\subsection*{Problem}

Two long, parallel model metal lines lie side by side in one plane and carry equal and opposite sinusoidal currents. Each line has width $w=5\ \mu\mathrm{m}$ and thickness $t=1\ \mu\mathrm{m}$. The distance between their centre lines is $d=20\ \mu\mathrm{m}$, and the frequency is $f=1\ \mathrm{GHz}$. The metal has an assumed resistivity $\rho=0.02\ \Omega\,\mu\mathrm{m}$ and the permeability $\mu_0$. The surroundings are non-magnetic and do not conduct.

Treat each line as a thin sheet, with a current density that is uniform through the thickness. Neglect displacement current, and take the eddy currents to be weak.

\begin{enumerate}
\item[(a)] Derive, to leading order in $w/d$, the rise in the resistance of each line caused by the presence of the other, as a fraction of the dc resistance.
\item[(b)] Evaluate the skin depth and this fraction, and check that the eddy currents are weak.
\item[(c)] Find the resistance per length of each line, including the eddy currents due to its own field.
\item[(d)] Find how much the fraction in (b) changes if the neighbour's potential is not expanded in $w/d$.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Eddy current and loss.} Let the lines run along $z$. Line 1 is centred at $x=0$ and carries $I$; line 2 is centred at $x=d$ and carries $-I$. Phasors are peak amplitudes with time factor $e^{i\omega t}$, where $\omega=2\pi f$, and $I$ is real. The skin depth is defined by
\begin{equation}
\delta=\sqrt{\frac{2\rho}{\omega\mu_0}} .
\end{equation}

The axial field is $E_z=-i\omega A_z-\partial\phi/\partial z$, and the potential gradient is uniform across each line. To zeroth order in $\omega$ the current density is $J_0=I/(wt)$. This uniform current produces a real vector potential $A_0(x)$. Since the total current is held at $I$, the first-order correction has zero mean over the width:
\begin{equation}
J_1(x)=-\frac{i\omega}{\rho}\left[A_0(x)-\langle A_0\rangle\right].
\end{equation}
Angle brackets denote an average over the width.

The loss per length is $(\rho t/2)\int|J|^2dx$. Every correction to $J_0$ has zero mean, so its product with the uniform $J_0$ integrates to zero. Through second order in $\omega$, therefore,
\begin{equation}
\frac{R}{R_0}=1+\frac{\langle|J_1|^2\rangle}{J_0^2},\qquad R_0=\frac{\rho}{wt},
\end{equation}
where $R$ and $R_0$ are resistances per length.

\textbf{Vector potential.} Put $u=x/w$ and $D=d/w$. The potentials of the two current sheets add to
\begin{equation}
A_0=\frac{\mu_0 I}{2\pi}\,[a(u)+b(u)],
\end{equation}
with the line's own part
\begin{align}
a(u)&=-\int_{-1/2}^{1/2}\ln|u-v|\,dv\notag\\
&=1-\left(\tfrac12+u\right)\ln\left(\tfrac12+u\right)-\left(\tfrac12-u\right)\ln\left(\tfrac12-u\right)
\end{align}
and the neighbour's part
\begin{align}
b(u)&=\int_{-1/2}^{1/2}\ln(D+v-u)\,dv\notag\\
&=\ln D-\frac{u}{D}-\frac{u^2+\frac1{12}}{2D^2}+O(D^{-3}).
\end{align}

Inserting $A_0$ into $J_1$ gives
\begin{equation}
\frac{J_1}{J_0}=-iq\,[a+b-\langle a+b\rangle],\qquad
q=\frac{\omega\mu_0wt}{2\pi\rho}=\frac{wt}{\pi\delta^2}.
\end{equation}
The resistance rise is thus $q^2\,\mathrm{Var}(a+b)$, where the variance is taken over the width. An isolated line has the rise $q^2\,\mathrm{Var}(a)$. The difference is the neighbour's effect:
\begin{equation}
F=\frac{\Delta R}{R_0}=q^2\left[\mathrm{Var}(b)+2\,\mathrm{Cov}(a,b)\right].
\end{equation}

\textbf{The two averages.} The term $-u/D$ describes the uniform part of the neighbour's magnetic field. Since $\langle u^2\rangle=1/12$, it gives
\begin{equation}
\mathrm{Var}(b)=\frac{1}{12D^2}
\end{equation}
to leading order. Its covariance with $a$ vanishes, because $a$ is even in $u$. The quadratic term in $b$ is also even, and its covariance with $a$ is of the same order, $D^{-2}$, so it must be kept.

With $y=\frac12+u$ and $\int_0^1y^n\ln y\,dy=-1/(n+1)^2$,
\begin{align}
\langle a\rangle&=1-2\int_0^1y\ln y\,dy=\frac32,\\
\langle au^2\rangle&=\frac1{12}-2\int_0^1y\left(y-\tfrac12\right)^2\ln y\,dy
=\frac1{12}+\frac1{36}=\frac19 .
\end{align}
Hence
\begin{equation}
\mathrm{Cov}(a,u^2)=\frac19-\frac32\cdot\frac1{12}=-\frac1{72},\qquad
2\,\mathrm{Cov}(a,b)=\frac1{72D^2}.
\end{equation}
The bracket in $F$ is $(1/12+1/72)/D^2=7/(72D^2)$, and the required fraction is
\begin{equation}
\boxed{F=\frac{7\,w^4t^2}{72\pi^2d^2\delta^4}}
\end{equation}
Six sevenths of it come from the uniform part of the neighbour's field. One seventh comes from the overlap of the eddy currents driven by the field gradient with those driven by the line's own field. By symmetry, line 2 has the same rise.

\textbf{(b) Numbers.} The skin depth is
\begin{align}
\delta&=\sqrt{\frac{\rho}{\pi f\mu_0}}
=\sqrt{\frac{0.02\ \Omega\,\mu\mathrm{m}}{\pi\,(1\ \mathrm{GHz})(1.257\ \mu\mathrm{H/m})}}\notag\\
&=2.25\ \mu\mathrm{m}.
\end{align}
The fraction follows as
\begin{align}
F&=\frac{7\,(5\ \mu\mathrm{m})^4(1\ \mu\mathrm{m})^2}{72\pi^2(20\ \mu\mathrm{m})^2(2.25\ \mu\mathrm{m})^4}\notag\\
&=0.0600\,\% .
\end{align}

For the check, $q=0.314$. The function $a$ lies between $1$ and $1+\ln2$, so $|a-\langle a\rangle|\le\frac12$. With the expanded $b$,
\begin{equation}
\frac{|J_1|}{J_0}\le q\left(\frac12+\frac1{2D}+\frac1{12D^2}\right)=0.198.
\end{equation}
The bound is reached at the edge facing the other line. It is below one quarter, so $|J_1|^2/J_0^2$ is below one sixteenth across the whole width.

The check that the eddy currents are weak is illustrated by the profile of $\mathrm{Im}\,J_1/J_0$ across line 1, drawn with the expanded $b$ for $w=5\ \mu\mathrm{m}$, $t=1\ \mu\mathrm{m}$, $d=20\ \mu\mathrm{m}$, $f=1\ \mathrm{GHz}$ and $\rho=0.02\ \Omega\,\mu\mathrm{m}$. The part due to the line's own field is symmetric about the centre, while the neighbour's part is nearly linear in $x$. Their sum is therefore largest at the edge facing the other line, where it reaches 0.198.

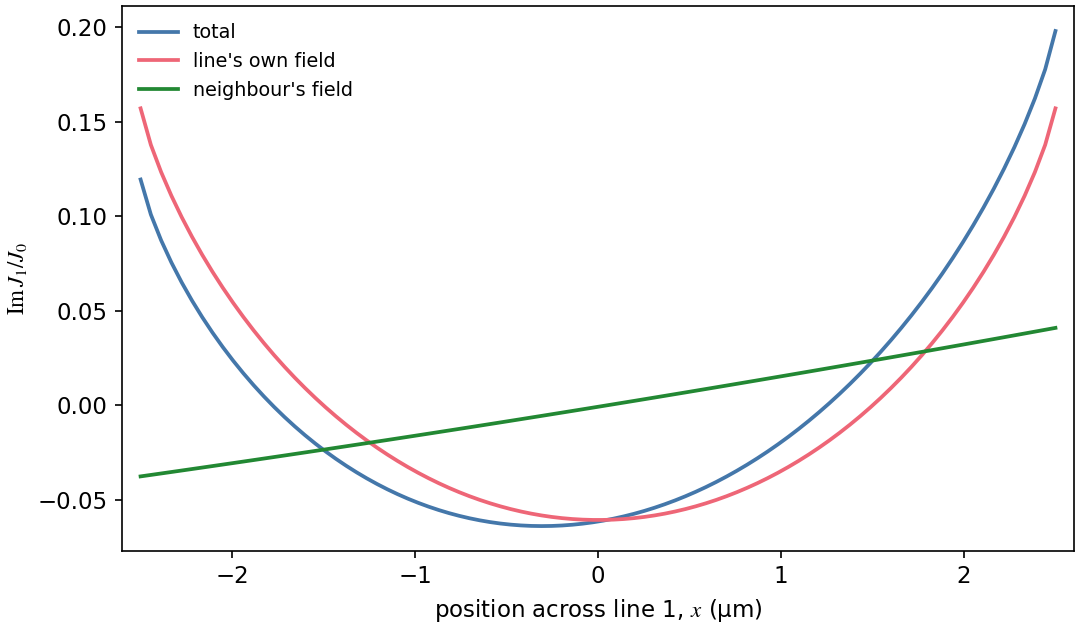

\textbf{(c) Resistance per length.} The dc value is
\begin{equation}
R_0=\frac{0.02\ \Omega\,\mu\mathrm{m}}{(5\ \mu\mathrm{m})(1\ \mu\mathrm{m})}=4\ \Omega/\mathrm{mm}.
\end{equation}
For the line's own field, the integrals $\int_0^1y^2\ln^2y\,dy=2/27$ and $\int_0^1y(1-y)\ln y\ln(1-y)\,dy=37/108-\pi^2/36$ give
\begin{equation}
\mathrm{Var}(a)=\frac4{27}+\frac{37}{54}-\frac{\pi^2}{18}-\frac14=\frac7{12}-\frac{\pi^2}{18}.
\end{equation}
The two contributions to the rise are
\begin{align}
R_0q^2\,\mathrm{Var}(a)&=13.8\ \Omega/\mathrm{m},\\
R_0F&=2.40\ \Omega/\mathrm{m}.
\end{align}
The resistance of each line is therefore
\begin{equation}
R=R_0\left[1+q^2\,\mathrm{Var}(a)+F\right]=4.016\ \Omega/\mathrm{mm}.
\end{equation}
At this spacing the line's own field adds more resistance than the neighbour does.

\textbf{(d) Finite spacing.} Carrying out the integral for $b$ without expansion gives
\begin{align}
b(u)={}&\left(D+\tfrac12-u\right)\ln\left(D+\tfrac12-u\right)\notag\\
&-\left(D-\tfrac12-u\right)\ln\left(D-\tfrac12-u\right)-1 .
\end{align}
With $D=4.0$, numerical integration of $q^2[\mathrm{Var}(b)+2\,\mathrm{Cov}(a,b)]$ yields
\begin{equation}
F_{\mathrm{full}}=0.0611\,\% .
\end{equation}
This exceeds the leading-order result by 1.9\,\% of that result, within the same thin-sheet, weak-eddy-current model.